Optical constants of an opaque TiN barrier film from its principal angle

Problem

A TiN barrier film of thickness 200 nm is modelled as a homogeneous, isotropic, nonmagnetic medium with plane, sharp faces and a complex refractive index N = n − ik, where n > 0 and k > 0. A monochromatic plane wave of vacuum wavelength λ = 633 nm falls on it from an ambient of index 1. The ellipsometric angles Ψ and Δ are defined by the amplitude reflection coefficients for light polarised parallel (p) and perpendicular (s) to the plane of incidence:

ρ = r_p/r_s = tan Ψ exp(iΔ), with 0 ≤ Ψ ≤ 90° and −180° < Δ ≤ 180°.

The angle of incidence φ is measured from the surface normal. As it is varied, |Δ| reaches 90° at the principal angle φ_p = 71.00°, where Ψ has the value ψ_p = 32.00°. On these two angles the subscript p stands for "principal". The readings of φ, Ψ and Δ have independent standard uncertainties of 0.02°, 0.05° and 0.10°. All readings are illustrative, so the constants found from them belong to the model film and are not measured properties of TiN.

(a) Derive n² − k² and 2nk in terms of φ_p and ψ_p for a bare, opaque film, that is, for a half-space of index N in direct contact with the ambient.

(b) Evaluate n, k and the depth over which the intensity in the film falls by a factor e.

(c) Show that this film has a single principal angle.

(d) Find the uncertainties of n and k, and the rates at which Δ and Ψ change with φ at the principal angle.

(e) Test "opaque" by placing the film on a transparent model substrate of assumed index 4. Test "bare" by covering the half-space with a transparent model oxide of assumed index 2.4 and assumed thickness 2 nm.

Solution

Part (a)

1. Beside "N = n − ik": the minus sign belongs to a time factor.

Let all fields vary in time as exp(iωt). Let z point into the film, let xz be the plane of incidence, and write κ = 2π/λ. The relative permittivity is

ε = N² = ε₁ − iε₂, with ε₁ = n² − k² and ε₂ = 2nk > 0.

The boundary conditions must hold at every x, so the transmitted wave has the same tangential wave number κ sin φ as the incident one. Its spatial factor is exp[−iκ(x sin φ + qz)], and the wave equation fixes the reduced normal wave number q through

q² = ε − sin²φ. (1)

Write q = a − ib with real a and b. The amplitude then varies with depth as exp(−κbz), and a field that stays bounded in the half-space requires b ≥ 0. The imaginary part of (1) reads 2ab = ε₂ > 0, so both a and b are positive. This selects the root of (1). The sign of ε₁ has not been used: for what follows, "metal" means a medium that absorbs.

2. Beside "r_p": its sign has to be defined.

Take r_s as the ratio of reflected to incident E_y, and r_p as the ratio of reflected to incident H_y. The latter equals the ratio of the p electric amplitudes when the p direction, the y direction and the direction of travel form a right-handed set for each beam. Abbreviate S = sin φ and C = cos φ, with 0 < φ < 90°.

For s light, E_y and ∂E_y/∂z are continuous at the surface. With a transmitted amplitude t_s this gives 1 + r_s = t_s and C(1 − r_s) = q t_s. For p light, H_y and (1/ε)∂H_y/∂z are continuous, which gives 1 + r_p = t_p and C(1 − r_p) = (q/ε)t_p. Eliminating the transmitted amplitudes yields the Fresnel coefficients

r_s = (C − q)/(C + q), r_p = (εC − q)/(εC + q). (2)

Towards normal incidence q tends to N and r_p tends to −r_s, so in this convention Δ starts from 180°.

3. Beside "ρ = r_p/r_s": the quotient simplifies because r_p contains r_s as a factor.

Insert ε = q² + S² from (1) and use S² + C² = 1. The numerator and the denominator of r_p then factorise:

εC − q = (C − q)(S² − qC),
εC + q = (C + q)(S² + qC).

The first factors form r_s, which is not zero because C is real and q is not. Cancel it, divide the remaining numerator and denominator by C, and introduce the positive real number u = S²/C = sin φ tan φ. The result is

ρ = (u − q)/(u + q). (3)

Solving (3) for q gives q = u(1 − ρ)/(1 + ρ), and (1) turns this into

ε = sin²φ {1 + tan²φ [(1 − ρ)/(1 + ρ)]²}. (4)

Equation (4) holds for the bare half-space at any oblique angle. Its denominator 1 + ρ = 2u/(u + q) does not vanish there.

4. Beside "|Δ| = 90°": the bars hide a sign that the conventions decide.

Multiply the numerator and denominator of (3) by the complex conjugate of u + q. This gives the first of the following relations, and the squared modulus of (3) gives the second:

ρ = (u² − |q|² + 2iub)/|u + q|², (5)

tan²Ψ = [(u − a)² + b²]/[(u + a)² + b²].

Since b > 0, the imaginary part of ρ is positive, so 0 < Δ < 180°. Since a > 0, the second quotient lies between 0 and 1, so 0 < Ψ < 45°. In the present conventions |Δ| = 90° therefore means Δ = +90°. By (5) this happens when the real part of ρ vanishes, that is, when

|q| = u. (6)

Choosing the time factor exp(−iωt) conjugates every complex amplitude, which turns N into n + ik and Δ into −Δ. Reversing the sign in the definition of r_p shifts Δ by 180°. Either change converts +90° into −90° and leaves Ψ as it was. The condition |Δ| = 90° thus picks out the same φ_p and ψ_p in all four combinations of these conventions.

5. Beside "4ψ_p": the angle is doubled twice.

At the principal angle ρ = i tan ψ_p. Multiplying numerator and denominator by cos ψ_p gives

(1 − ρ)/(1 + ρ) = (cos ψ_p − i sin ψ_p)/(cos ψ_p + i sin ψ_p) = exp(−2iψ_p).

This is the first doubling. It gives the normal wave number in polar form,

q = sin φ_p tan φ_p exp(−2iψ_p), (7)

so that φ_p fixes the modulus of q and ψ_p fixes its phase. The second doubling comes from squaring q in (1):

ε = sin²φ_p + sin²φ_p tan²φ_p exp(−4iψ_p).

Comparing real and imaginary parts with ε = n² − k² − 2ink gives the required formulas:

n² − k² = sin²φ_p [1 + tan²φ_p cos(4ψ_p)], (8)

2nk = sin²φ_p tan²φ_p sin(4ψ_p). (9)

Their premises are a homogeneous, isotropic, nonmagnetic, absorbing half-space, a plane and sharp surface, and an ambient of index 1. Because 0 < 4ψ_p < 180°, the right side of (9) is positive, as absorption requires. Inserting Δ = −90° into (4) while keeping N = n − ik would mix two conventions and reverse that sign.

6. Beside "principal angle": the two readings describe a state of polarisation.

Let the incident light be linearly polarised at an azimuth P from the plane of incidence, so that its amplitudes obey E_s/E_p = tan P. The reflected amplitudes then obey E_p/E_s = ρ/tan P. At the principal angle this ratio is i tan ψ_p/tan P, so the two reflected components are a quarter period apart. For P = ψ_p they also have equal magnitudes. The pair φ_p, ψ_p is therefore an angle of incidence and a polariser azimuth at which the film turns linear into circular polarisation. The incident intensity cancels from this condition.

Part (b)

7. Beside "n² − k² and 2nk": one more identity separates n from k.

The modulus of ε = N² is |ε| = √(ε₁² + ε₂²) = n² + k². Adding and subtracting ε₁ = n² − k², and taking the positive roots, gives

n = √[(|ε| + ε₁)/2], k = √[(|ε| − ε₁)/2]. (10)

The readings supply the following pure numbers:

sin²φ_p = 0.89401, tan²φ_p = 8.4344,
cos(4ψ_p) = −0.61566, sin(4ψ_p) = 0.78801.

Equations (8) and (9) become

n² − k² = 0.89401 × [1 + 8.4344 × (−0.61566)] = -3.748,
2nk = 0.89401 × 8.4344 × 0.78801 = 5.942.

Hence |ε| = 7.025, and (10) gives

n = 1.280, k = 2.321.

Both are dimensionless. The wavelength has not entered the arithmetic; it states where in the spectrum these values apply. By (8), ε₁ is negative, and k exceeds n, when cos(4ψ_p) < −cot²φ_p, a condition that these readings meet.

As a check, put this N back into (1) and (2) at φ_p. The reflectances are |r_s|² = 0.8140 and |r_p|² = 0.3179, and the quotient r_p/r_s has Ψ = 32.00° and Δ = 90.00°, which are the readings.

8. Beside "depth": the decay is set by b, which differs from k.

Equation (7) gives the two parts of q directly:

a = sin φ_p tan φ_p cos(2ψ_p) = 1.204,
b = sin φ_p tan φ_p sin(2ψ_p) = 2.468.

Taking these for n and k amounts to dropping sin²φ from (1). The direction of the resulting error follows from the two parts of that equation,

ab = nk, a² − b² = n² − k² − sin²φ.

If a were at least as large as n, the first relation would make b at most as large as k, and a² − b² would be at least n² − k², contradicting the second. Hence a < n and b > k at oblique incidence. Here a lies 6.0% below n, and b lies 6.3% above k.

The intensity varies with depth as exp(−2κbz) = exp(−z/L). At the principal angle the required depth is therefore

L = λ/(4πb) = 633 nm/(4π × 2.468) = 20.4 nm. (11)

The film is 9.80 times as thick as this.

Part (c)

9. Beside "the" principal angle: existence and uniqueness need an argument.

Put v = sin²φ, so that u² = v²/(1 − v) and |q|² = |ε − v|. By (6), the principal angles are the zeros in 0 < v < 1 of

g(v) = v²/(1 − v) − |ε − v|.

This function is continuous, starts from −|ε| at v = 0, and grows without bound as v approaches 1. It has at least one zero.

Now suppose that ε₂ > 1/2. For v ≤ 1/2 the first term of g is at most 1/2, while |ε − v| ≥ ε₂ > 1/2, so g is negative. For v ≥ 1/2 the first term has the slope 1/(1 − v)² − 1, which is at least 3. The term |ε − v| is the distance from the fixed point ε to the point v in the complex plane, so the magnitude of its slope is at most 1. Thus g rises strictly on this interval and crosses zero once.

The condition ε₂ > 1/2 is therefore sufficient for a single principal angle, and that angle exceeds 45°. The model film has ε₂ = 5.942 and meets the condition. Solving g(v) = 0 numerically gives v = 0.89401, or φ = 71.00°. By (5), Δ is above 90° at all smaller angles and below 90° at all larger ones.

The angle of incidence φ runs from normal to grazing in the figure, which shows Δ and Ψ from (3) for the bare half-space with n = 1.280 and k = 2.321 held fixed. The phase Δ falls steadily and crosses 90° only once, at φ_p = 71.00°. The angle Ψ varies much less and has a shallow minimum close to this crossing, where its value is ψ_p = 32.00°.

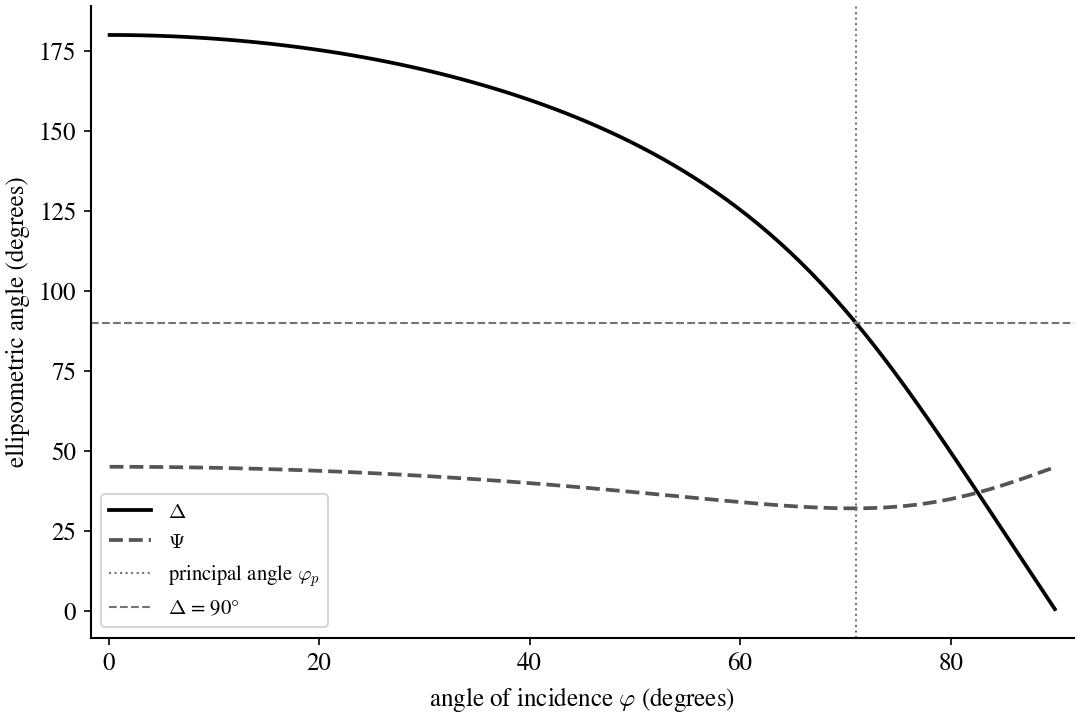

Part (d)

10. Beside "two readings": a third one enters the uncertainty.

Equations (8) and (9) do not display Δ, but deciding that Δ equals 90° is itself a reading. To include its error, differentiate the general formula (4) first and set Δ = 90° afterwards. Write w = (1 − ρ)/(1 + ρ), so that ε = sin²φ + u²w² and q = uw. With angles in radians,

du/u = (2 cot φ + tan φ) dφ,
dw/w = −2 dρ/(1 − ρ²),
dρ/ρ = 2 dΨ/sin(2Ψ) + i dΔ.

At ρ = i tan ψ_p one has 2ρ/(1 − ρ²) = i sin(2ψ_p), and so dw/w = sin(2ψ_p) dΔ − 2i dΨ. With the abbreviation G = 2 cot φ_p + tan φ_p = 3.593, the change of permittivity is

dε = sin(2φ_p) dφ + 2q² [G dφ + sin(2ψ_p) dΔ − 2i dΨ]. (12)

From ε = N² follows dN = dε/(2N), with dn = Re dN and dk = −Im dN. Evaluating each coefficient and converting from radians to degrees gives

∂n/∂φ = 0.0710 per degree, ∂k/∂φ = 0.162 per degree;
∂n/∂Ψ = −0.0913 per degree, ∂k/∂Ψ = 0.0390 per degree;
∂n/∂Δ = 0.0175 per degree, ∂k/∂Δ = 0.0410 per degree.

To first order in independent errors, the variance of n or k is the sum of the squared products of each coefficient and the uncertainty of its reading. The degrees cancel in each product. In the order φ, Ψ, Δ,

σ_n = √[(0.0014)² + (0.0046)² + (0.0018)²] = 0.0051,
σ_k = √[(0.0032)² + (0.0019)² + (0.0041)²] = 0.0056.

The bare half-space model thus gives n = 1.280 ± 0.005 and k = 2.321 ± 0.006. The largest contribution to σ_k comes from Δ, the reading that (8) and (9) do not show.

11. Beside "Δ passes through 90°": Ψ is not at its minimum there.

When the angle of incidence is scanned on one and the same film, ε stays fixed. Set dε = 0 in (12), divide by 2q², and use 1/q² = exp(4iψ_p)/u² from (7), with u taken at φ_p. The real and imaginary parts give

dΔ/dφ = −[G + sin(2φ_p) cos(4ψ_p)/(2u²)]/sin(2ψ_p),
dΨ/dφ = sin(2φ_p) sin(4ψ_p)/(4u²).

For this film dΔ/dφ = −3.97 and dΨ/dφ = 0.0161, both in degrees per degree. An error of 0.10° in Δ therefore displaces the angle at which the crossing is found by 0.025°.

The expression for dΨ/dφ is positive throughout 0 < φ_p < 90° and 0 < ψ_p < 45°. For an absorbing half-space Ψ is thus rising at the principal angle. In the limit ψ_p → 0 at fixed φ_p, equation (9) gives 2nk → 0 and (8) gives n² − k² → sin²φ_p (1 + tan²φ_p) = tan²φ_p. Then k → 0, n → tan φ_p and r_p → 0, which is Brewster's law for a transparent medium.

Part (e)

12. Beside "opaque": the wave returning from the back face can be calculated.

Consider a layer, medium 1, of thickness h between the ambient, medium 0, and a half-space, medium 2. Each medium j has a normal wave number q_j given by (1) with its own permittivity ε_j; in a transparent medium the positive root is taken. In this comment and the next, the index j labels a medium. Define Y_j = q_j for s light and Y_j = q_j/ε_j for p light. The boundary conditions of comment 2 then give, for a wave in medium i meeting medium j,

r_ij = (Y_i − Y_j)/(Y_i + Y_j), r_ji = −r_ij, t_ij = 1 + r_ij.

One round trip through the layer multiplies the amplitude by X = exp(−2iκq₁h). The first wave to come back out has the amplitude t₀₁t₁₀r₁₂X = (1 − r₀₁²)r₁₂X, and each further round trip adds a factor −r₀₁r₁₂X. For |r₀₁r₁₂X| < 1, which holds for both polarisations in both stacks of this problem, the geometric series sums to

r = r₀₁ + (1 − r₀₁²)r₁₂X/(1 + r₀₁r₁₂X) = (r₀₁ + r₁₂X)/(1 + r₀₁r₁₂X). (13)

For the barrier film as the layer, (11) gives |X| = exp(−2κbh) = exp(−h/L). The amplitude after two passages is reduced by the same factor as the intensity after one. Here

|X| = exp(−200 nm/20.4 nm) = 5.5 × 10⁻⁵.

Give the film the constants of part (b) and the substrate its assumed index 4. Evaluate (13) for both polarisations at φ_p and insert the resulting ρ into the half-space formula (4). The apparent index so obtained differs from N by a complex number of modulus 1.6 × 10⁻⁴. This is less than a tenth of either σ_n or σ_k, so on this substrate the film is opaque at the precision of the readings.

13. Beside "bare": the readings themselves do not establish it.

Take any pair with 0 < φ_p < 90° and 0 < ψ_p < 45°. Equation (7) then yields a q with positive a and b, and hence an absorbing half-space that reproduces that pair. A coated surface with such readings would pass the check of comment 7 as well. Bareness is a premise, and its weight has to be found from a model of the coating.

In (13), let medium 1 now be the model oxide, of index 2.4 and thickness 2 nm, and let medium 2 be the half-space with the constants of part (b). In the oxide q₁ = 2.206, and the round trip has the phase 2κq₁h = 0.0876 rad. At φ = 71.00° the coated surface gives

Ψ = 32.39°, Δ = 86.21°.

The coating has lowered Δ by 3.79°, so this angle is no longer a principal angle. Inserting the coated ρ into (4), which allows for any Δ but presumes a bare surface, gives the apparent constants

n_app = 1.184, k_app = 2.182.

They lie below the constants of the underlying film by 0.096 and 0.139, and each shift is more than ten times the corresponding standard uncertainty. The result n = 1.280 ± 0.005, k = 2.321 ± 0.006 at λ = 633 nm therefore holds for the model film under the premise of a bare surface, and its stated uncertainties do not cover a coating of this index and thickness.